# Slope of the extrapolation to zero PT2 in selected configuration interaction

Configuration interaction (CI) writes a many-electron wavefunction as a linear combination of Slater determinants, which are antisymmetrised products of orbitals. Diagonalising the Hamiltonian among all determinants of a given orbital basis yields the full-CI energy $E_{\mathrm{FCI}}$. Selected CI diagonalises it in a subset and yields a variational energy $E_{\mathrm{var}}$. Second-order perturbation theory (PT2) estimates the contribution $E_{\mathrm{PT2}}$ of the omitted determinants.

Extrapolation to zero PT2 means plotting $E_{\mathrm{var}}$ against $|E_{\mathrm{PT2}}|$ and continuing the plot to the vertical axis. We derive the slope, the curvature and the error of the intercept.

## 1. Premises

1. The Hamiltonian $H$ is a real symmetric matrix in a finite orthonormal basis of determinants. Its lowest eigenvalue is $E_{\mathrm{FCI}}$.
2. The determinants are split into a selected space $P$ and an external space $Q$. The block $H_{PP}$ has the lowest eigenvalue $E\equiv E_{\mathrm{var}}$, with normalised eigenvector $\Psi$.
3. The coupling vector $v$, with components $v_a=\langle a|H|\Psi\rangle$ for the determinants $a$ of $Q$, is not zero.
4. The matrix $H-E$, restricted to the vectors orthogonal to $\Psi$, is positive definite.
5. The unperturbed Hamiltonian $H_0$ equals $H_{PP}$ in $P$ and the diagonal part $D_{QQ}$ of $H_{QQ}$ in $Q$, with no coupling between the two spaces. This is the Epstein–Nesbet partition.

A number added to a matrix stands for that number times the identity. The quantity sought is the variational error

$$\delta=E_{\mathrm{var}}-E_{\mathrm{FCI}},$$

which is non-negative by the variational principle.

Premise 4 has a simple sufficient condition. Let $G$ be the gap between the two lowest eigenvalues of $H$, and let $\phi$ be a unit vector orthogonal to $\Psi$. By Ky Fan's theorem, the energies of two orthonormal vectors add up to at least the sum of the two lowest eigenvalues, so $\langle\phi|H|\phi\rangle+E\ge 2E_{\mathrm{FCI}}+G$. Hence $\langle\phi|H-E|\phi\rangle\ge G-2\delta$, and premise 4 holds whenever $\delta<G/2$.

## 2. The Hamiltonian in blocks

Split $P$ further into $\Psi$ and the inner space $P_\perp$ orthogonal to it. Because $\Psi$ is an eigenvector of $H_{PP}$, it has no matrix element with $P_\perp$. In the order $\Psi$, $P_\perp$, $Q$,

$$H-E=\begin{pmatrix}0&u^T\\u&K\end{pmatrix},\qquad u=\begin{pmatrix}0\\v\end{pmatrix},\qquad K=\begin{pmatrix}B&C^T\\C&A\end{pmatrix}.\tag{1}$$

Here $B$ is $H-E$ within $P_\perp$, the block $C$ couples $P_\perp$ to $Q$, and $A=H_{QQ}-E$. Write

$$A=\Delta+W,\qquad \Delta=D_{QQ}-E,$$

so that $W$ holds the couplings among external determinants. Premise 4 says that $K$ is positive definite. Its diagonal blocks $A$ and $B$ and the diagonal matrix $\Delta$ are then positive definite too, and all of them can be inverted.

## 3. The perturbation energies

The perturbation $V=H-H_0$ consists of $v$, $C$ and $W$. Acting on $\Psi$ it gives the vector $v$, which lies in $Q$, so the first-order energy $\langle\Psi|V|\Psi\rangle$ vanishes. The first-order wavefunction $t$ solves $(H_0-E)t=-V\Psi$ and is therefore $t=-\Delta^{-1}v$.

The Rayleigh–Schrödinger formulas $E_2=\langle\Psi|V|t\rangle$ and $E_3=\langle t|V|t\rangle$ give

$$E_{\mathrm{PT2}}\equiv E_2=-v^T\Delta^{-1}v,\qquad E_3=t^TWt.\tag{2}$$

The abscissa of the plot is the positive number

$$p=|E_{\mathrm{PT2}}|=v^T\Delta^{-1}v.$$

Neither $W$ nor $C$ appears in $p$.

## 4. The variational error

The ground state of $H$ overlaps $\Psi$, since otherwise premise 4 would put its energy above $E$. We may therefore scale it to the form $\Psi+x$, with $x$ orthogonal to $\Psi$. Its eigenvalue in (1) is $-\delta$, and the two rows of the eigenvalue equation read

$$u^Tx=-\delta,\qquad u+Kx=-\delta\,x.$$

The second row gives $x=-(K+\delta)^{-1}u$. Inserting this into the first gives

$$\delta=u^T(K+\delta)^{-1}u.\tag{3}$$

To remove $\delta$ from the right side, define the moments $m_n=u^TK^{-n}u$ and use the identity

$$(K+\delta)^{-1}=K^{-1}-\delta K^{-2}+\delta^2K^{-2}(K+\delta)^{-1},$$

which is verified by multiplying with $K+\delta$. Equation (3) becomes

$$\delta\,(1+m_2)=m_1+\eta,\qquad \eta=\delta^2\,u^TK^{-2}(K+\delta)^{-1}u.$$

Each eigenvalue $\kappa$ of $K$ is positive, so $0<1/(\kappa+\delta)\le 1/\kappa$. It follows that $0\le\eta\le\delta^2m_3$ and, from (3), that $\delta\le m_1$. Together these give the bounds

$$\frac{m_1}{1+m_2}\le\delta\le m_1.\tag{4}$$

At fixed $K$ every moment is quadratic in $v$. Then $\delta$ is of order $|v|^2$, the remainder $\eta$ is of order $|v|^6$, and

$$\delta=m_1-m_1m_2+O(|v|^6).\tag{5}$$

The term with $m_2$ comes from normalisation. The trial vector $\Psi-K^{-1}u$ has the squared norm $1+m_2$, and its matrix element of $H-E$ is $-2m_1+m_1=-m_1$. Its energy is thus $E-m_1/(1+m_2)$, which reproduces the lower bound in (4).

## 5. Slope and curvature

A slope at $p=0$ requires a stated path to that point. We replace $v$ by $sv$ in (1), keep $K$ fixed, and let $s$ go to zero, with $\delta$ and $p$ referring to the scaled matrix. The quantities $p$, $m_1$ and $m_2$ are each proportional to $s^2$, so the ratios

$$\alpha=\frac{m_1}{p},\qquad \beta=\frac{m_2}{p}$$

do not depend on $s$. Equation (5) becomes

$$E_{\mathrm{var}}-E_{\mathrm{FCI}}=\alpha p-\alpha\beta p^2+O(p^3).\tag{6}$$

The slope is $\alpha$, and normalisation bends the curve downward. Adding $E_{\mathrm{PT2}}=-p$ gives

$$E_{\mathrm{var}}+E_{\mathrm{PT2}}-E_{\mathrm{FCI}}=(\alpha-1)\,p-\alpha\beta p^2+O(p^3).\tag{7}$$

The corrected energy has the residual slope $\alpha-1$. For small $p$ it lies above $E_{\mathrm{FCI}}$ if $\alpha>1$ and below it if $\alpha<1$.

### The slope in terms of the blocks

To evaluate $m_1$, write $K^{-1}u$ as an inner part $w_\perp$ and an external part $w$. They satisfy

$$Bw_\perp+C^Tw=0,\qquad Cw_\perp+Aw=v.$$

The first equation gives $w_\perp=-B^{-1}C^Tw$, and the second then becomes $(A-R)w=v$ with

$$R=CB^{-1}C^T.$$

The matrix $A-R$ is a Schur complement of the positive definite $K$, so it is positive definite. Since $m_1=v^Tw$,

$$\boxed{\alpha=\frac{v^T(H_{QQ}-E-R)^{-1}v}{v^T(D_{QQ}-E)^{-1}v}}\tag{8}$$

The matrix $R$ describes inner relaxation: once external determinants enter, the coefficients within $P$ readjust by $-w_\perp$. Freezing their ratios removes $P_\perp$ from (1) and gives the frozen slope

$$\alpha_0=\frac{v^T(H_{QQ}-E)^{-1}v}{v^T(D_{QQ}-E)^{-1}v}.\tag{9}$$

Because $R$ is positive semidefinite and inversion reverses the order of positive definite matrices, $\alpha\ge\alpha_0$.

### Why the slope does not tend to one

Suppose that all eigenvalues of $\Delta^{-1}W$ are smaller than one in magnitude. Then the geometric series

$$A^{-1}=\Delta^{-1}-\Delta^{-1}W\Delta^{-1}+\Delta^{-1}W\Delta^{-1}W\Delta^{-1}-\dots$$

converges. Multiply it by $v$ on both sides, use $\Delta^{-1}v=-t$, and divide by $p=-E_2$:

$$\alpha_0=1+\frac{E_3}{E_2}+\frac{(Wt)^T\Delta^{-1}Wt}{p}-\dots\tag{10}$$

By (2), both $E_3$ and $E_2$ are quadratic in $v$. The extra order of perturbation in $E_3$ is a factor $W$, which does not shrink with $v$. The ratio $E_3/E_2$ and every further term of (10) are therefore independent of $s$, and a slope that differs from one keeps its value as $E_{\mathrm{PT2}}$ goes to zero.

## 6. When inner relaxation becomes curvature

The vector $v$ is the coupling of $Q$ to the single state $\Psi$, while $C$ is its coupling to the rest of $P$. A small $v$ thus places no condition on $C$. Consider a second path, on which the whole block $H_{QP}$ is scaled, so that $v\to sv$ and $C\to sC$.

Now $R$ is of order $s^2$, and

$$(A-R)^{-1}=A^{-1}+A^{-1}RA^{-1}+O(s^4).$$

With $z=A^{-1}v$, this gives $m_1=\alpha_0p+z^TRz+O(s^6)$. Since $w=z+O(s^3)$ and $w_\perp=O(s^2)$, the second moment is $m_2=z^Tz+O(s^4)$. The remainder $\eta$ is still of order $s^6$, because $K$ tends to the positive definite matrix with blocks $B$ and $A$. Equation (5) then gives

$$\delta=\alpha_0\,p+\gamma\,p^2+O(p^3),\qquad \gamma=\frac{z^TRz-\alpha_0\,p\,z^Tz}{p^2},\tag{11}$$

where $\gamma$ is independent of $s$.

On this path $\delta=\alpha_0|E_{\mathrm{PT2}}|+O(|v|^4)$, and the residual slope of the corrected energy is $\alpha_0-1$. The curvature has two parts: inner relaxation bends the curve upward and normalisation bends it downward. Inner relaxation therefore belongs to the curvature if $C$ shrinks in proportion to $v$, and to the slope if $C$ stays fixed.

## 7. The error of the intercept

Take two selections for the same Hamiltonian, with results $(p,E)$ and $(p',E')$ and $p>p'$. Define their secant slopes $a=\delta/p$ and $a'=\delta'/p'$. By (4), each obeys bounds of the form

$$\frac{\alpha}{1+m_2}\le a\le\alpha.\tag{12}$$

The straight line through the two points meets the axis at $E_{\mathrm{ext}}=(pE'-p'E)/(p-p')$. Inserting $E=E_{\mathrm{FCI}}+ap$ and $E'=E_{\mathrm{FCI}}+a'p'$ gives

$$E_{\mathrm{ext}}-E_{\mathrm{FCI}}=\frac{p\,p'}{p-p'}\,(a'-a).\tag{13}$$

A common secant slope, whatever its value, gives $E_{\mathrm{ext}}=E_{\mathrm{FCI}}$. The error comes from the change of that slope between the runs. Enlarging $P$ changes $K$ and the direction of $v$, so a change of $\alpha$ contributes along with the curvature.

Plotting $E_{\mathrm{var}}+E_{\mathrm{PT2}}$ instead subtracts $p$ from each ordinate. This lowers the slope of the line by one and leaves its intercept unchanged.

## 8. Illustration: a model metal dimer

Take a model of a transition-metal dimer such as Cr$_2$, regarded as two atoms of a contact metal. Its parameters are assumed, and the results belong to the model.

The model has three independent bonds, $i=1,2,3$. Each is a two-site Hubbard model: two electrons of opposite spin occupy one orbital on each atom, with a hopping energy $\tau_i$ between the orbitals and a repulsion $U$ within an orbital. We assume $U$ = 4 eV and $(\tau_1,\tau_2,\tau_3)=(\tau,2\tau,4\tau)$, with

$$\tau=\tau_0\,e^{-(r-r_0)/\ell}$$

at the atomic distance $r$. The assumed values are $\tau_0$ = 1 eV, an equilibrium distance $r_0$ = 1.7 Å and a decay length $\ell$ = 1 Å. Stretching to 2.5 Å lowers $\tau$ to 0.449 eV.

In one bond, the determinant with both electrons in the bonding orbital has the energy $U/2-2\tau_i$. The determinant with both in the antibonding orbital has $U/2+2\tau_i$, and the coupling between the two is $U/2$. Label these choices $n_i=0$ and $n_i=1$.

These two paired determinants are even under exchange of the two orbitals of the bond. The two with one bonding and one antibonding electron are odd, so they do not couple to the paired ones, and we leave them out. The basis of premise 1 thus consists of the eight determinants in which all three bonds are paired, and $H$ and its gap $G$ refer to this basis.

We number the eight determinants $k=n_1+2n_2+4n_3$. With the energy of $k=0$ as zero, $H_{kk}=4\tau k$, and two determinants that differ in a single $n_i$ are coupled by $U/2$. Adding the lower eigenvalues of the three bonds gives

$$E_{\mathrm{FCI}}=\sum_{i=1}^{3}\left(2\tau_i-\sqrt{4\tau_i^2+U^2/4}\right).$$

This is −1.547 eV at equilibrium and −2.705 eV in the stretched dimer. We select the $N$ determinants of lowest diagonal energy. Every row of the table satisfies $\delta<G/2$ and hence premise 4.

| $r$ (Å) | $N$ | $p$ (meV) | $1+E_3/E_2$ | $\alpha_0$ | $\alpha$ | $\alpha/(1+m_2)$ | $\delta/p$ |
|---|---|---|---|---|---|---|---|
| 1.7 | 3 | 316 | 1.066 | 1.092 | 1.114 | 1.086 | 1.087 |
| 1.7 | 5 | 55.8 | 1.028 | 1.039 | 1.080 | 1.076 | 1.076 |
| 1.7 | 7 | 3.26 | 1.000 | 1.000 | 1.023 | 1.023 | 1.023 |
| 2.5 | 3 | 740 | 1.133 | 1.264 | 1.349 | 1.146 | 1.172 |
| 2.5 | 5 | 221 | 1.090 | 1.138 | 1.244 | 1.206 | 1.208 |
| 2.5 | 7 | 40.7 | 1.000 | 1.000 | 1.081 | 1.077 | 1.078 |

In every row $\delta/p$ lies within the bounds (12) and exceeds one, so the corrected energy is above $E_{\mathrm{FCI}}$. At each $N$ the stretched dimer has the larger $\alpha$. For $N=7$ a single determinant is external, so $W=0$ and $\alpha_0=1$, and the whole excess $\alpha-1$ is inner relaxation.

The two paths can be compared for the stretched dimer with $N=5$ and $s$ = 0.05. Scaling $v$ alone and diagonalising gives $\delta/p$ = 1.2443, against $\alpha$ = 1.2444. Scaling both $v$ and $C$ gives 1.1385, against $\alpha_0$ = 1.1384.

Scaling $v$ alone and scaling both $v$ and $C$ lead to different slopes at zero PT2, as the plot of $\delta/p$ against $s$ shows for the stretched dimer ($r$ = 2.5 Å, $N=5$). Both paths start from the unscaled Hamiltonian at $s=1$, where $\delta/p$ = 1.208. As $s$ goes to zero, the ratio rises to $\alpha$ if $C$ stays fixed and falls to $\alpha_0$ if $C$ shrinks with $v$; the difference of 0.106 between the two limits is inner relaxation.

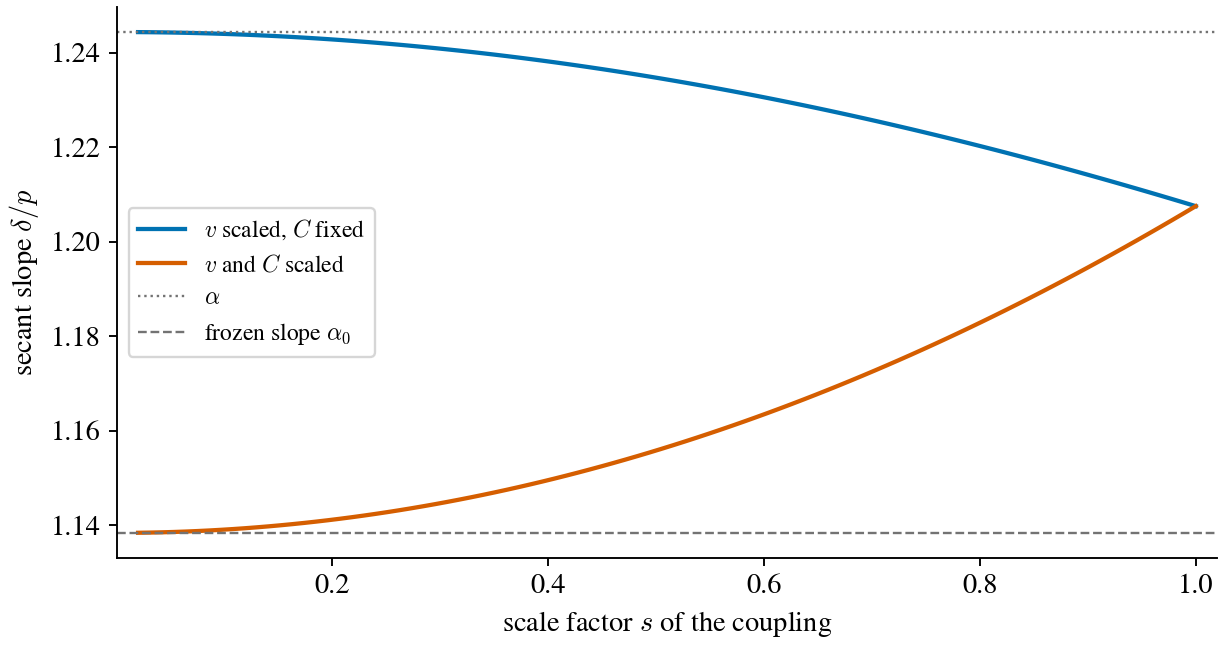

Finally, at $N=5$ the corrected energy lies above $E_{\mathrm{FCI}}$ by 4.25 meV at equilibrium and by 45.8 meV in the stretched dimer. Extrapolating through $N=3$ and $N=5$ leaves, by (13), errors of −0.73 meV and 11 meV, both smaller in magnitude. Their signs are opposite because $\delta/p$ falls between the two selections at equilibrium and rises in the stretched dimer.